\section*{Contact field of a trench MOS barrier Schottky diode}

\paragraph{Conventions.} An $n$-type mesa of width $W$ and uniform donor density $N$ lies between two trenches of depth $d$. The coordinate $x$ runs across the mesa from its centre, and $y$ runs downward from the Schottky contact. Each sidewall carries an oxide of thickness $t$, backed by metal that is tied to the anode. The permittivities are $\varepsilon_s$ (semiconductor) and $\varepsilon_{ox}$ (oxide), and $q>0$ is the elementary charge. The potential $u(x,y)$ is measured from the semiconductor surface at the contact. The vertical field is counted as $E=\partial u/\partial y$, positive when the field vector points up toward the contact. The abbreviation
\begin{equation}
g=\frac{qN}{\varepsilon_s}
\end{equation}
is the decrease of $E$ per unit depth in one-dimensional depletion.

\paragraph{Premises.} The mesa is fully depleted, with mobile charge neglected. The oxide is free of charge and acts as a plane capacitor with a purely lateral field. The trench metal and the contact have matched surface potentials, so the oxide field vanishes where the sidewall has $u=0$.

\subsection*{Comment 1: where the 1/8 and the 1/2 come from}

\textbf{Problem.} Take the lateral profile as a parabola, $u(x,y)=u_0(y)-a(y)x^2$. Find $a$ from the sidewall condition, and express the lateral curvature through a length $\lambda$.

\textbf{Solution.} At $x=W/2$ the normal displacement is continuous. On the semiconductor side it is $-\varepsilon_s\,\partial u/\partial x=\varepsilon_s aW$. On the oxide side it is $\varepsilon_{ox}$ times the sidewall potential divided by $t$:
\begin{equation}
\varepsilon_s aW=\frac{\varepsilon_{ox}}{t}\left(u_0-\frac{aW^2}{4}\right)
\quad\Rightarrow\quad
a\left(\frac{W^2}{4}+\frac{\varepsilon_s tW}{\varepsilon_{ox}}\right)=u_0 .
\end{equation}
The curvature is $\partial^2u/\partial x^2=-2a$. This factor 2 halves both terms in the bracket:
\begin{equation}
\frac{\partial^2u}{\partial x^2}=-\frac{u_0}{\lambda^2},\qquad
\lambda^2=\frac{W^2}{8}+\frac{\varepsilon_s tW}{2\varepsilon_{ox}} .
\end{equation}
The profile is therefore
\begin{equation}
u(x,y)=u_0(y)\left(1-\frac{x^2}{2\lambda^2}\right).
\end{equation}

\subsection*{Comment 2: why the result belongs to the centre line}

\textbf{Problem.} Impose Poisson's equation on the axis $x=0$. What does the parabola then leave unsatisfied off the axis?

\textbf{Solution.} Poisson's equation is $\partial^2u/\partial x^2+\partial^2u/\partial y^2=-g$. On the axis it becomes
\begin{equation}
u_0''-\frac{u_0}{\lambda^2}=-g .
\end{equation}
Off the axis, inserting the profile and using this equation gives
\begin{equation}
\frac{\partial^2u}{\partial x^2}+\frac{\partial^2u}{\partial y^2}
=-g-u_0''\,\frac{x^2}{2\lambda^2}.
\end{equation}
The last term is the residual left in Poisson's equation. It vanishes on the axis, and also at any depth where $u_0''=0$, that is, where $u_0=g\lambda^2$. The length $\lambda$ is thus tied to the centre potential $u_0$, and the boundary fields below are centre fields too.

\subsection*{Comment 3: the contact field}

\textbf{Problem.} Solve the axis equation with $u_0(0)=0$ and $u_0'(d)=E_b$, where $E_b$ is the vertical field at the centre of the mesa bottom. Find $E_c=u_0'(0)$.

\textbf{Solution.} A particular solution is the constant $g\lambda^2$. Adding the homogeneous solutions and imposing the two values at $y=0$ gives
\begin{equation}
u_0(y)=g\lambda^2\left(1-\cosh\frac y\lambda\right)+\lambda E_c\sinh\frac y\lambda .
\end{equation}
Its derivative at the bottom must equal $E_b$:
\begin{equation}
E_b=-g\lambda\sinh\frac d\lambda+E_c\cosh\frac d\lambda .
\end{equation}
Division by $\cosh(d/\lambda)$ gives the contact-centre field
\begin{equation}
E_c=\frac{qN\lambda}{\varepsilon_s}\tanh\frac d\lambda+\frac{E_b}{\cosh(d/\lambda)} .
\end{equation}
The first term comes from the donors in the mesa. The second is the part of the bottom field that reaches the contact.

Two consequences follow. For $\lambda\to\infty$ the sidewalls lose their influence and $E_c\to gd+E_b$, the one-dimensional result. Across the contact, the parabolic profile gives $E(x,0)=E_c\,(1-x^2/2\lambda^2)$. The centre therefore has the largest contact field of the model, and the mean over the width is $E_c\,(1-W^2/24\lambda^2)$.

\subsection*{Comment 4: which way the sidewall oxide pushes the field}

\textbf{Problem.} Hold $N$, $W$, $d$ and $E_b>0$ fixed. Show that a thicker sidewall oxide raises $E_c$.

\textbf{Solution.} A larger $t$ gives a larger $\lambda$. The donor term grows with $\lambda$, because
\begin{equation}
\frac{\partial}{\partial\lambda}\left(\lambda\tanh\frac d\lambda\right)
=\frac{\sinh(2d/\lambda)-2d/\lambda}{2\cosh^2(d/\lambda)}>0,
\end{equation}
where $\sinh s>s$ for $s>0$ fixes the sign. The second term grows as well, since $\cosh(d/\lambda)$ falls when $\lambda$ rises. Both parts of $E_c$ increase.

\subsection*{Comment 5: what sets the bottom field}

\textbf{Problem.} Let $V$ be the total potential drop from the contact to the neutral drift region, which is the reverse bias plus the built-in potential. Below the mesa, take the same doping $N$, neglect lateral curvature on the axis, and let the drift layer be thick enough to contain the depletion edge. Find $E_b$.

\textbf{Solution.} Inserting $E_c$ into $u_0(d)$ and using $\cosh^2-\sinh^2=1$ gives the drop along the mesa:
\begin{equation}
u_b=g\lambda^2\left(1-\frac1{\cosh(d/\lambda)}\right)+\lambda E_b\tanh\frac d\lambda .
\end{equation}
Below the mesa the field falls linearly from $E_b$ to zero over the length $E_b/g$. This triangle contributes $E_b^2/2g$. Hence $V=u_b+E_b^2/2g$, a quadratic equation for $E_b$. With $T=\tanh(d/\lambda)$, its positive root is
\begin{equation}
E_b=-g\lambda T+\sqrt{g^2\lambda^2T^2+2g\left[V-g\lambda^2\left(1-\frac{1}{\cosh(d/\lambda)}\right)\right]} .
\end{equation}
The root is positive when the square bracket is positive. This is the condition for the depletion edge to lie below the mesa.

\subsection*{Comment 6: a check without the parabola}

\textbf{Problem.} Keep the sidewall condition, but solve Poisson's equation at every $x$. Let the vertical field at $y=d$ have the value $E_b$ across the whole width.

\textbf{Solution.} Even lateral modes are $\cos(k_nx)$. With $z_n=k_nW/2$, the sidewall condition reads
\begin{equation}
z_n\tan z_n=\frac{\varepsilon_{ox}W}{2\varepsilon_s t}.
\end{equation}
These modes are orthogonal and complete for even functions by the Sturm--Liouville theorem. The constant 1 has the expansion
\begin{equation}
1=\sum_n a_n\cos(k_nx),\qquad a_n=\frac{4\sin z_n}{2z_n+\sin2z_n}.
\end{equation}
The donor density and the bottom field are both constant in $x$, so each mode has source $ga_n$ and bottom field $a_nE_b$. The amplitude of each mode obeys the equation of Comment 2 with $1/\lambda$ replaced by $k_n$. At the contact centre every cosine equals 1, so
\begin{equation}
E_c^{\rm modes}=\sum_n a_n\left[\frac{g}{k_n}\tanh(k_nd)+\frac{E_b}{\cosh(k_nd)}\right].
\end{equation}

\subsection*{Comment 7: a silicon diode at 100 V}

\textbf{Problem.} A silicon mesa has $W=$ 1.2 $\mu$m, $d=$ 3 $\mu$m and SiO$_2$ sidewalls. Find the contact-centre field at a total drop $V=$ 100 V. Compare it with that of a planar diode of the same doping and drop, and with the mode sum.

\textbf{Solution.} The relative permittivity of silicon is 11.7 (compiled value at 300 K, Ioffe Institute). The assumed model parameters are an oxide permittivity of 3.9, an oxide thickness of 0.2 $\mu$m and a doping of 3 × 10¹⁵ cm$^{-3}$. The resulting fields are those of this model diode.

The decay length is $\lambda=$ 0.735 $\mu$m, so $d/\lambda=$ 4.08. The donor slope is $g=$ 4.64 V/$\mu$m$^2$. The quadratic of Comment 5 gives
\begin{itemize}
\item a bottom field $E_b=$ 26.9 V/$\mu$m;
\item a mesa drop $u_b=$ 22.2 V, which leaves 77.8 V below the mesa;
\item a depletion edge at depth $d+E_b/g=$ 8.79 $\mu$m, below the trench bottom as required.
\end{itemize}

The two parts of the contact-centre field, in V/$\mu$m, are listed below. The mode sum uses the same $E_b$ and the first six modes.

\begin{center}
\begin{tabular}{lcc}
Part & Parabola & Six modes\\
\hline
Mesa donors & 3.41 & 3.51\\
Bottom field & 0.906 & 0.815\\
Sum & 4.31 & 4.33
\end{tabular}
\end{center}

The parabola puts the donor part too low and the bottom-field part too high, so the two errors partly cancel in the sum. The sums differ by 0.29 percent.

For the planar diode, one-dimensional depletion gives $V=E_{\rm pl}^2/2g$, hence
\begin{equation}
E_{\rm pl}=\sqrt{2gV}.
\end{equation}
This equals 30.5 V/$\mu$m. The trench structure lowers the contact-centre field to $E_c=$ 4.31 V/$\mu$m, which is 14.2 percent of the planar value.

The contact-centre field $E_c$ falls from the planar value towards the donor part as the trench is made deeper. The plot shows $E_c$ from the parabola and its two parts against $d$, with $V=$ 100 V, $W=$ 1.2 $\mu$m, an oxide thickness of 0.2 $\mu$m and a doping of 3 × 10¹⁵ cm$^{-3}$ held fixed. The bottom field supplies most of $E_c$ for a shallow trench, and the mesa donors supply most of it for a deep one.

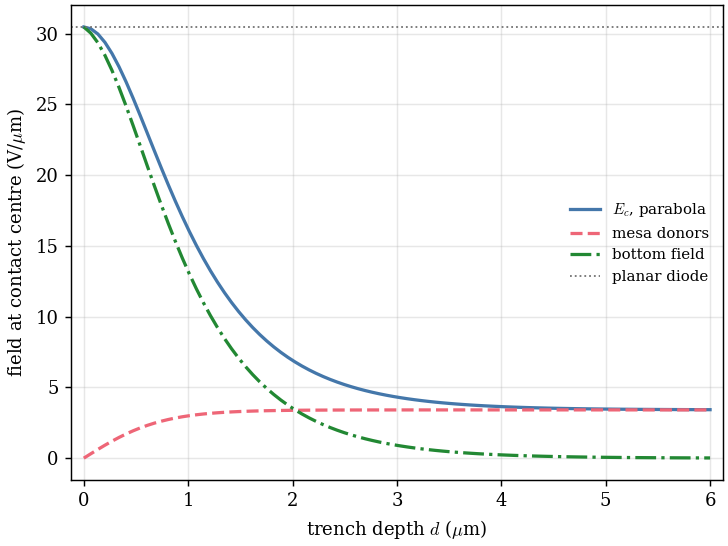

